## Clamp voltage under a long grounded field plate

**Student:** The plate is grounded and has no negative supply. How can it deplete the electron gas below it?

**Lecturer:** What counts is the voltage between channel and plate. When the drain raises the channel to a positive voltage $V$, the grounded plate is negative relative to the channel by $V$. The claim is that the gas is depleted at

$$V_p = q\,n_s\left(\frac{t_i}{\varepsilon_i}+\frac{t_b}{\varepsilon_b}\right),$$

and that a long plate passes at most this potential to the gate edge.

**Student:** I want every symbol pinned down first.

**Lecturer:** $q>0$ is the elementary charge. The plate dielectric has thickness $t_i$ and absolute permittivity $\varepsilon_i$; the barrier below it has $t_b$ and $\varepsilon_b$. The electrons form a sheet of density $n$ at the lower face of the barrier, and $n_s$ is the value of $n$ under the plate at zero plate-channel voltage. I abbreviate

$$S=\frac{t_i}{\varepsilon_i}+\frac{t_b}{\varepsilon_b}.$$

**Student:** And is $V$ an electrostatic potential or a difference of Fermi levels?

**Lecturer:** I define $V$ as the rise of the electrostatic potential at the channel plane above its value at zero plate-channel voltage. I also take the separation between Fermi level and band edge in the channel as fixed. With that premise, $V$ equals the plate-channel voltage wherever electrons are present.

### First derivation: Gauss's law and a path integral

**Student:** The stack contains polarisation charge, and I don't know its value. Doesn't that stop you at once?

**Lecturer:** No, because I follow changes. Let the fixed charges keep their values, and let the displacement below the channel stay unchanged. Raising the channel voltage lowers the density from $n_s$ to $n$, so the charge of the channel sheet changes by $+q(n_s-n)$.

Put a flat Gauss box around the channel plane. Its lower face sees no change, so the displacement in the barrier, counted positive from channel to plate, changes by

$$\delta D = q\,(n_s-n).$$

**Student:** There is another charged interface between barrier and dielectric.

**Lecturer:** Its charge is fixed, so a second Gauss box gives the same $\delta D$ in the dielectric. The changes of field are therefore $\delta D/\varepsilon_b$ in the barrier and $\delta D/\varepsilon_i$ in the dielectric. Integrating them from the channel to the plate gives the rise of the channel potential:

$$V=\int_0^{t_b}\frac{\delta D}{\varepsilon_b}\,dz+\int_{t_b}^{t_b+t_i}\frac{\delta D}{\varepsilon_i}\,dz = q\,(n_s-n)\,S .$$

Here $z$ is the distance from the channel towards the plate. Setting $n=0$ gives $V_p=q n_s S$. Between the end points the density falls linearly:

$$n=n_s\left(1-\frac{V}{V_p}\right).$$

### Second derivation: a variational principle

**Student:** I distrust the cancellation. Show me the result with the fixed charges written out.

**Lecturer:** Then we use Dirichlet's principle. For given charges, a given plate potential and zero displacement below the channel, the electrostatic potential $\varphi$ minimises, per unit area,

$$J=\int \frac{\varepsilon}{2}\left(\frac{d\varphi}{dz}\right)^2dz-\sum_k \sigma_k\varphi_k ,$$

where $\sigma_k$ are the sheet charges and $\varphi_k$ the potentials at the sheets.

Call the plate potential $p$, the potential at the dielectric-barrier interface $a$ and the channel potential $b$. The fixed sheet charges, polarisation included, are $\sigma_1$ at the interface and $\sigma_2$ at the channel plane. The electrons add $-qn$ at the channel plane.

**Student:** You still have to minimise over the whole shape of $\varphi(z)$.

**Lecturer:** I take the layers to be free of volume charge. For fixed potentials at its two faces, a layer then has its smallest integral when $\varphi$ is linear, by the Cauchy-Schwarz inequality. Two unknown numbers remain:

$$J(a,b)=\frac{\varepsilon_i(a-p)^2}{2t_i}+\frac{\varepsilon_b(b-a)^2}{2t_b}-\sigma_1a-(\sigma_2-qn)\,b .$$

Setting both derivatives to zero gives

$$\frac{\varepsilon_i(a-p)}{t_i}-\frac{\varepsilon_b(b-a)}{t_b}=\sigma_1,\qquad \frac{\varepsilon_b(b-a)}{t_b}=\sigma_2-qn .$$

Adding the two equations yields

$$a=p+\frac{t_i}{\varepsilon_i}(\sigma_1+\sigma_2-qn).$$

The second equation then yields

$$b(n)=p+\frac{t_i}{\varepsilon_i}(\sigma_1+\sigma_2-qn)+\frac{t_b}{\varepsilon_b}(\sigma_2-qn).$$

**Student:** Is that a minimum, or merely a stationary point?

**Lecturer:** The matrix of second derivatives has determinant $\varepsilon_i\varepsilon_b/(t_it_b)>0$ and the positive diagonal element $\varepsilon_b/t_b$. It is positive definite, so the point is the minimum.

Now compare two states. At zero plate-channel voltage the channel potential is $b(n_s)$; at depletion it is $b(0)$. Their difference is

$$V_p=b(0)-b(n_s)=q\,n_s\left(\frac{t_i}{\varepsilon_i}+\frac{t_b}{\varepsilon_b}\right).$$

The charges $\sigma_1$ and $\sigma_2$ and the plate potential $p$ have dropped out.

**Student:** Then I can double $t_i$, keep $n_s$, and read off the new clamp voltage.

**Lecturer:** You have to find the new $n_s$ first. Write $b(n_s)=p+\phi_0$, where $\phi_0$ is set by the alignment of the Fermi levels of plate and channel and does not depend on $t_i$. Then

$$V_p=\frac{t_i}{\varepsilon_i}(\sigma_1+\sigma_2)+\frac{t_b}{\varepsilon_b}\sigma_2-\phi_0,\qquad \frac{dV_p}{dt_i}=\frac{\sigma_1+\sigma_2}{\varepsilon_i}.$$

Keeping $n_s$ would give the slope $qn_s/\varepsilon_i$. The two slopes agree when $\sigma_1+\sigma_2=qn_s$, which by the equation for $a$ means zero field in the dielectric at zero plate-channel voltage.

### Why the gate edge is shielded

**Student:** Depletion alone doesn't convince me. Once the electrons are gone, why can't the potential below the plate keep rising with the drain?

**Lecturer:** Let the plate extend from the gate edge towards the drain, and let it be long enough to contain an interior column in which the lateral field does not change along the channel. Gauss's law in that column has no lateral contribution, so

$$V=q\,(n_s-n)\,S .$$

A density cannot be negative. With $n\ge 0$ it follows that $V\le V_p$. A higher potential would require more positive charge in the column, and I have assumed fixed charges and no holes.

**Student:** So where does the rest of the drain voltage go?

**Lecturer:** It falls between that column and the drain. If the drain is at $V_D>V_p$, at least $V_D-V_p$ lies on that side. The gate edge faces a column at $V_p$ or less.

### Numbers for a model stack

**Student:** Give me a case with a silicon nitride plate dielectric.

**Lecturer:** I take a model stack of that kind, with these inputs:

| Quantity | Value | Status |
|---|---|---|
| dielectric thickness $t_i$ | 200 nm | given |
| relative permittivity of the dielectric | 7 | assumed |
| barrier thickness $t_b$ | 20 nm | assumed |
| relative permittivity of the barrier | 9 | assumed |
| density $n_s$ under the plate | 8 × 10¹² cm$^{-2}$ | assumed |
| drain voltage $V_D$ | 300 V | given |

The dielectric term is 41.4 V and the barrier term is 3.22 V. Their sum is the clamp voltage of the model, $V_p=$ 44.6 V.

**Student:** Could I drop the barrier term?

**Lecturer:** You would lose 7.22 % of $V_p$ in this model. At a channel voltage of 20 V the density under the plate is 4.41 × 10¹² cm$^{-2}$. With the drain at 300 V, at least 255 V falls on the drain side of the interior column.

The density $n$ under the plate runs from zero to $n_s=$ 8 × 10¹² cm$^{-2}$ in the plot of the channel voltage $V$, with $t_i=$ 200 nm, $t_b=$ 20 nm and relative permittivities of 7 for the dielectric and 9 for the barrier held fixed. Read from right to left, the voltage rises linearly as electrons are removed and reaches $V_p$ when none are left. Without the barrier term the line is less steep, and the error is largest at depletion.

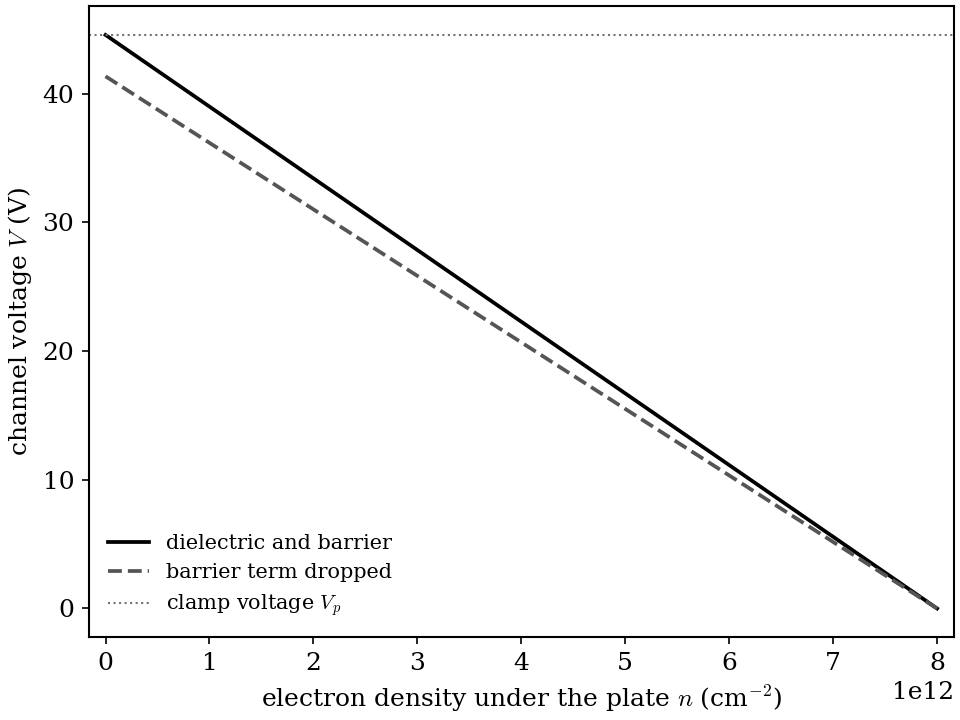

### What each route assumes

**Student:** Both routes are electrostatics. What separates them?

**Lecturer:** They share these premises:

- The layers are laterally uniform in the column considered, and their permittivities do not depend on the field.
- The fixed charges do not change with voltage, so no charge is trapped or released.
- The electrons form a sheet, with a fixed separation between Fermi level and band edge.

The first route uses Gauss's law and a path integral for the changes. It needs an unchanged displacement below the channel, whatever its value. It also tolerates fixed volume charge in the layers, because such charge cancels from the changes.

The second route uses Dirichlet's principle for the full potentials. As written, it needs zero displacement below the channel and no volume charge in the layers. In return it gives the potential at each interface and shows how $V_p$ depends on the fixed charges.

**Student:** And the clamp itself?

**Lecturer:** It needs two further premises: a plate long enough to have the interior column, and no holes there. With them, the voltage that removes the last electron is also the upper bound on the potential that the column presents to the gate edge.